\section*{What the assist does to the centre of the line}

A narrow clear line on an opaque mask prints at $x=0$. A second, weaker clear strip, the assist, sits at distance $d$ from it. Light leaking from the assist reaches the image point $x=0$ and either raises or lowers the intensity there. The aim is to find the distance at which it raises the intensity most, outside the central lobe of the response. Work with a pencil: at each stop marked \textbf{Predict}, write down your answer before reading on.

\section*{Premises and conventions}

\begin{enumerate}
\item The mask varies along $x$ alone. All lengths on the mask are divided by the reduction ratio, so $x$, $d$ and all widths are image-side lengths.
\item All wave vectors lie in the $xz$ plane and the electric field points along $y$. The fields of different plane waves then add as scalars. Intensity means the squared modulus of this field.
\item $\lambda$ is the vacuum wavelength. In an immersion medium of index $n$, a plane wave at angle $\theta$ to the axis has transverse spatial frequency $n\sin\theta/\lambda$. With $\mathrm{NA}=n\sin\theta_{\max}$, the lens passes frequencies $|f|\le \mathrm{NA}/\lambda$ with transmission one and blocks the rest. There is no aberration and no defocus.
\item The source consists of two mutually incoherent points of equal strength at pupil coordinates $+\sigma\,\mathrm{NA}$ and $-\sigma\,\mathrm{NA}$, with $0\le\sigma\le1$. Each lights the mask with a plane wave of unit amplitude, whose phase factor is $e^{\pm 2\pi i\sigma \mathrm{NA}\,x/\lambda}$.
\item The mask is thin: the field behind it is the incident field times a transmission $t(x)$. Here $t=1$ in the main line, of width $w$, and in the assist, of width $b$; elsewhere $t=0$.
\item Both strips are narrow: $w$ and $b$ tend to zero compared with $\lambda/\mathrm{NA}$ at a fixed ratio $\varepsilon=b/w$. The assist is weak: the response is taken to first order in $\varepsilon$.
\end{enumerate}

A dimensionless distance keeps the algebra short:
\begin{equation}
u=\frac{2\pi\,\mathrm{NA}\,d}{\lambda}.
\label{eq:u}
\end{equation}

\section*{Step 1: the amplitude point spread}

A point of light on the mask contains all spatial frequencies with equal weight. The lens keeps those up to $\mathrm{NA}/\lambda$, so the image amplitude of the point is
\begin{equation}
h(x)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}e^{2\pi i f x}\,df
=\frac{\sin(2\pi\,\mathrm{NA}\,x/\lambda)}{\pi x},
\qquad h(0)=\frac{2\,\mathrm{NA}}{\lambda}.
\label{eq:h}
\end{equation}
The imaginary part of the integrand is odd in $f$ and integrates to zero, so $h$ is real and even. Dividing by the central value gives
\begin{equation}
S(u)=\frac{h(d)}{h(0)}=\frac{\sin u}{u}.
\label{eq:S}
\end{equation}

\textbf{Predict.} Where does $S$ first become negative, and what would that do to the centre intensity if both strips were lit in phase?

$S$ changes sign at $u=\pi$, that is at $d=\lambda/(2\,\mathrm{NA})$. Just beyond that distance, light from an assist lit in phase with the main line arrives at the centre in antiphase and lowers the intensity. Oblique illumination can change this conclusion, because it can light the two strips out of phase.

\section*{Step 2: one source point}

Take the source point at $+\sigma\,\mathrm{NA}$. The image amplitude at $x=0$ sums the contributions of all open mask points:
\begin{equation}
E_+(0)=\int h(-x')\,t(x')\,e^{2\pi i\sigma\mathrm{NA}\,x'/\lambda}\,dx'.
\label{eq:E}
\end{equation}
The factors multiplying $t$ are continuous. For narrow strips each integral therefore tends to the strip's width times the value at its centre:
\begin{equation}
E_+(0)\to w\,h(0)+b\,h(d)\,e^{i\sigma u}
=w\,h(0)\left[1+\varepsilon S(u)\,e^{i\sigma u}\right].
\label{eq:Enarrow}
\end{equation}
The first term is the main line and the second is the assist. The phase $\sigma u$ is the extra phase with which the tilted wave reaches the assist.

\textbf{Predict.} Square the modulus. Which part of the complex exponential survives at first order in $\varepsilon$?

The real part survives. With $I_0=w^2h(0)^2$ for the line without its assist,
\begin{equation}
\frac{I_+}{I_0}=\left|1+\varepsilon S e^{i\sigma u}\right|^2
=1+2\varepsilon S(u)\cos(\sigma u)+\varepsilon^2S(u)^2 .
\label{eq:Iplus}
\end{equation}
The linear term is the interference of the assist with the main line. The quadratic term is the intensity the assist would deliver to the centre by itself.

\section*{Step 3: adding the source}

\textbf{Predict.} The second source point reverses the tilt. Does it change the centre response?

It replaces $\sigma$ by $-\sigma$ in equation~(\ref{eq:Iplus}). The cosine is even, so $I_-=I_+$, and the average of the two incoherent intensities equals either one:
\begin{equation}
\frac{I}{I_0}=1+2\varepsilon K(u)+\varepsilon^2S(u)^2,
\qquad
K(u)=\cos(\sigma u)\,\frac{\sin u}{u}.
\label{eq:K}
\end{equation}
To first order, the change of the centre intensity is proportional to $K$. This is the source-weighted point spread: the amplitude point spread times the cosine supplied by the source.

The same steps cover any set of incoherent source points $\sigma_j\mathrm{NA}$ with intensity weights $p_j$ that sum to one. In the narrow limit each point gives the main line the same $I_0$, so the weights carry straight through:
\begin{equation}
K(u)=\frac{\sin u}{u}\sum_j p_j\cos(\sigma_j u).
\label{eq:general}
\end{equation}

\section*{Step 4: the response at $\sigma=1$}

Put the two source points at the pupil edge. The double-angle formula gives
\begin{equation}
K(u)=\frac{\cos u\,\sin u}{u}=\frac{\sin 2u}{2u}=\frac{\sin v}{v},
\qquad v=2u=\frac{4\pi\,\mathrm{NA}\,d}{\lambda}.
\label{eq:sigmaone}
\end{equation}

\textbf{Predict.} Compare this with an on-axis source, $\sigma=0$. How do the two sets of side positions relate?

For $\sigma=0$ the response is $\sin u/u$. For $\sigma=1$ it is the same function of $2u$. Every zero and every extremum therefore lies at half the on-axis distance.

The pupil shows where the factor two comes from. Let $p$ be the pupil coordinate of a diffracted wave in units of $\mathrm{NA}$. Since the odd part in $p$ cancels,
\begin{equation}
K(u)=\frac12\int_{-1}^{1}\cos\left[(\sigma-p)u\right]dp .
\label{eq:pupil}
\end{equation}
The phase depends on the difference between the incoming and outgoing coordinates. For $\sigma=0$ this difference runs from $-1$ to $1$. For $\sigma=1$ it runs from $0$ to $2$, so the largest difference is twice as large.

\section*{Step 5: finding the first constructive side position}

Write $K=\sin v/v$ and differentiate:
\begin{equation}
\frac{dK}{dv}=\frac{N(v)}{v^2},\qquad N(v)=v\cos v-\sin v,\qquad \frac{dN}{dv}=-v\sin v .
\label{eq:N}
\end{equation}
The sign of $N$ decides whether $K$ rises or falls, and the sign of $\sin v$ decides how $N$ moves.

\textbf{Predict.} Starting from $N(0)=0$, sketch the sign of $N$ on $(0,\pi)$, $(\pi,2\pi)$ and $(2\pi,3\pi)$. Which interval holds the first positive side maximum?

\begin{itemize}
\item On $(0,\pi)$, $\sin v>0$ and $N$ falls from zero to $-\pi$. $K$ decreases throughout from its central maximum, so there is no side maximum here.
\item On $(\pi,2\pi)$, $N$ rises from $-\pi$ to $2\pi$ and crosses zero once. $K$ has a minimum there, and it is negative because $\sin v<0$. This is the destructive position.
\item On $(2\pi,3\pi)$, $N$ falls from $2\pi$ to $-3\pi$ and crosses zero once. $K$ has a maximum there, and it is positive because $\sin v>0$. This is the first constructive side position, $v_1$.
\end{itemize}

At $v=5\pi/2$ one finds $N=-1$, so the crossing lies in $2\pi<v_1<5\pi/2$. The cosine is positive in this interval, and $N=0$ can be divided by it:
\begin{equation}
\tan v_1=v_1,\qquad v_1=2\pi+\arctan v_1 .
\label{eq:root}
\end{equation}
The second form can be iterated. Its right side maps the interval $[2\pi,5\pi/2]$ into itself, and its slope $1/(1+v^2)$ is at most $1/(1+4\pi^2)<1$, so the iteration converges to $v_1$. Starting from $5\pi/2$, two passes give 7.72734 and 7.72529; the root is
\begin{equation}
v_1=7.72525.
\label{eq:v1}
\end{equation}
Solving $v_1=4\pi\,\mathrm{NA}\,d_1/\lambda$ for the distance yields
\begin{equation}
d_1=\frac{v_1}{4\pi}\,\frac{\lambda}{\mathrm{NA}}
=0.615\,\frac{\lambda}{\mathrm{NA}} .
\label{eq:d1}
\end{equation}

\textbf{Predict.} At this position, what are the signs of the point spread and of the source cosine?

Here $u_1=v_1/2$ lies between $\pi$ and $5\pi/4$, where sine and cosine are both negative. The point spread reverses the sign of the assist's contribution, and the real part of the illumination phase reverses it again. The product is positive.

\section*{Step 6: why the first side position is the best one}

A later maximum might be higher. To rule this out, compare values for $v\ge\pi$, the range outside the central lobe.

Since $v_1$ is the maximum on $(2\pi,3\pi)$, its response is at least the value at $5\pi/2$. For $v\ge3\pi$, the bound $\sin v\le1$ applies. Together,
\begin{equation}
K(v_1)\ge\frac{2}{5\pi}>\frac{1}{3\pi}\ge\frac{\sin v}{v}
\qquad (v\ge3\pi).
\label{eq:best}
\end{equation}
Between $\pi$ and $2\pi$ the response is zero or negative. Thus $d_1$ gives the largest first-order gain among all distances $d\ge\lambda/(4\,\mathrm{NA})$.

The height follows from $\sin v_1=v_1\cos v_1$ and $\cos v_1>0$:
\begin{equation}
K(v_1)=\cos v_1=\frac{1}{\sqrt{1+v_1^2}}=0.128.
\label{eq:height}
\end{equation}

\section*{Step 7: placement error and a second assist}

The function $K=\sin v/v$ satisfies
\begin{equation}
\frac{d^2K}{dv^2}+\frac{2}{v}\frac{dK}{dv}+K=0,
\label{eq:ode}
\end{equation}
as follows from differentiating $vK=\sin v$ twice. At $v_1$ the first derivative vanishes, so the second derivative equals $-K(v_1)$. To second order, a placement error $\delta$ therefore lowers the response by the fraction
\begin{equation}
\frac{K(v_1)-K}{K(v_1)}\simeq\frac12\left(\frac{4\pi\,\mathrm{NA}\,\delta}{\lambda}\right)^2 .
\label{eq:tol}
\end{equation}

\textbf{Predict.} Add an identical assist at $-d$. Does the best distance move?

The two assists receive opposite illumination phases, and their amplitudes add to a real number:
\begin{equation}
\frac{I_{\mathrm{pair}}}{I_0}
=\left|1+\varepsilon S\left(e^{i\sigma u}+e^{-i\sigma u}\right)\right|^2
=\left(1+2\varepsilon K\right)^2 .
\label{eq:pair}
\end{equation}
The first-order gain doubles to $4\varepsilon K$. Since $K\ge-1$, the bracket is positive for $\varepsilon<1/2$, and its square then grows with $K$. The pair has its best side distance at $d_1$ even with the quadratic term kept.

For a single assist the term $\varepsilon^2S^2$ in equation~(\ref{eq:K}) does not depend on $K$ alone. Its maximum can move, and the illustration below computes by how much.

\section*{Step 8: the source shape matters}

\textbf{Predict.} Replace the two points by a uniform line source filling $-1\le\sigma\le1$. Will the best side distance stay the same?

The sum in equation~(\ref{eq:general}) becomes an integral:
\begin{equation}
K_{\mathrm{line}}(u)=\frac{\sin u}{u}\;\frac12\int_{-1}^{1}\cos(\sigma u)\,d\sigma
=\left(\frac{\sin u}{u}\right)^2 .
\label{eq:line}
\end{equation}
This response is nowhere negative. Its first side maximum lies where $\sin u/u$ has its first minimum, at the root of $\tan u=u$ between $\pi$ and $2\pi$. The distance there is $0.715\,\lambda/\mathrm{NA}$, compared with $0.615\,\lambda/\mathrm{NA}$ for the two edge points. The assist distance thus belongs to a particular source, not to the numerical aperture alone.

The plot below shows the first-order response $K$ against the scaled distance $d\,\mathrm{NA}/\lambda$, from $1/4$ outward, for the two edge points, the on-axis source and the uniform line source. At $0.615\,\lambda/\mathrm{NA}$ the edge points reach their first constructive side maximum, while the on-axis response is negative. The line source has its lower side maximum at $0.715\,\lambda/\mathrm{NA}$, exactly where the on-axis response is most negative.

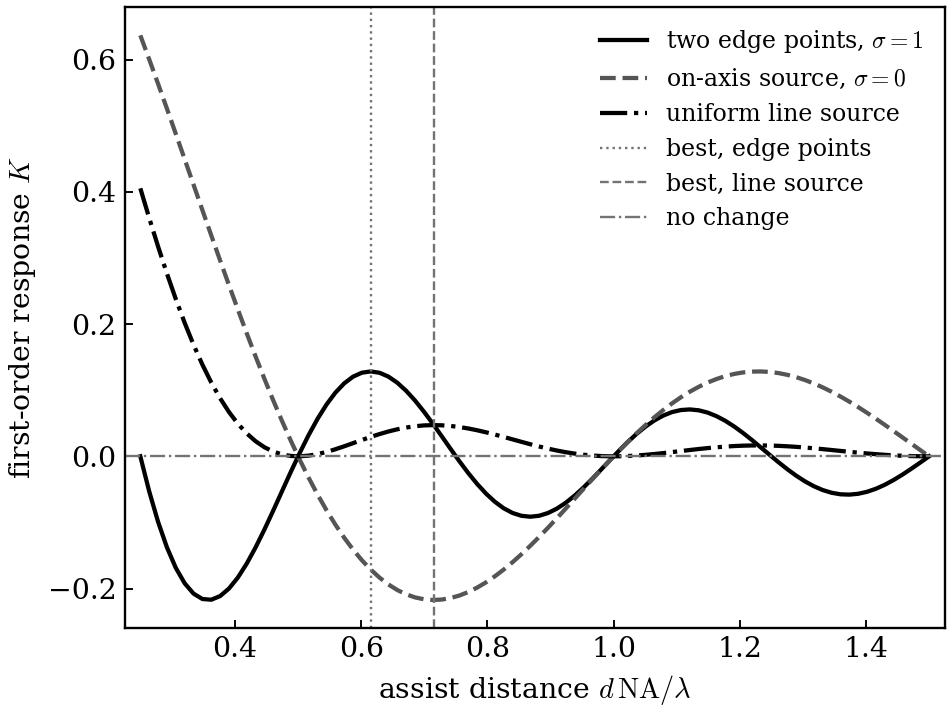

\section*{Numerical illustration: ArF immersion}

Take $\mathrm{NA}=1.35$ and $\sigma=1$, with an assumed vacuum wavelength of 193 nm and an assumed width ratio $\varepsilon=0.2$. The results belong to the narrow-strip model defined above. Equation~(\ref{eq:d1}) gives
\begin{equation}
d_1=0.615\times\frac{193\ \mathrm{nm}}{1.35}
=87.9\ \mathrm{nm}
\label{eq:num}
\end{equation}
on the image side, measured from line centre to assist centre.

\textbf{Predict.} Suppose the assist is moved inward to $d=\lambda/(2\,\mathrm{NA})$. What does it add at the centre?

There $u=\pi$ and $S=0$, so both terms in equation~(\ref{eq:K}) vanish. The assist adds nothing. Three positions compare as follows, with $I/I_0$ for a single assist including the quadratic term:

\begin{center}
\begin{tabular}{lrrr}
Position & $d$ (nm) & $K$ & $I/I_0$ \\
\hline
Destructive minimum of $K$ & 51.1 & −0.217 & 0.9179 \\
Zero & 71.5 & 0 & 1 \\
Constructive maximum of $K$ & 87.9 & 0.128 & 1.053
\end{tabular}
\end{center}

At $d_1$ the first-order term raises the centre intensity by 5.13 per cent, and the quadratic term adds 0.117 per cent of $I_0$. Maximising the full single-assist intensity in the same side lobe moves the best distance from 87.89 nm to 88.11 nm. A symmetric pair keeps the distance $d_1$ and gives $I_{\mathrm{pair}}/I_0=1.105$.

For a placement error of 5 nm, equation~(\ref{eq:tol}) estimates a loss of 9.66 per cent of the first-order gain. Direct evaluation of $\sin v/v$ gives 9.16 per cent for an outward shift and 9.88 per cent for an inward one.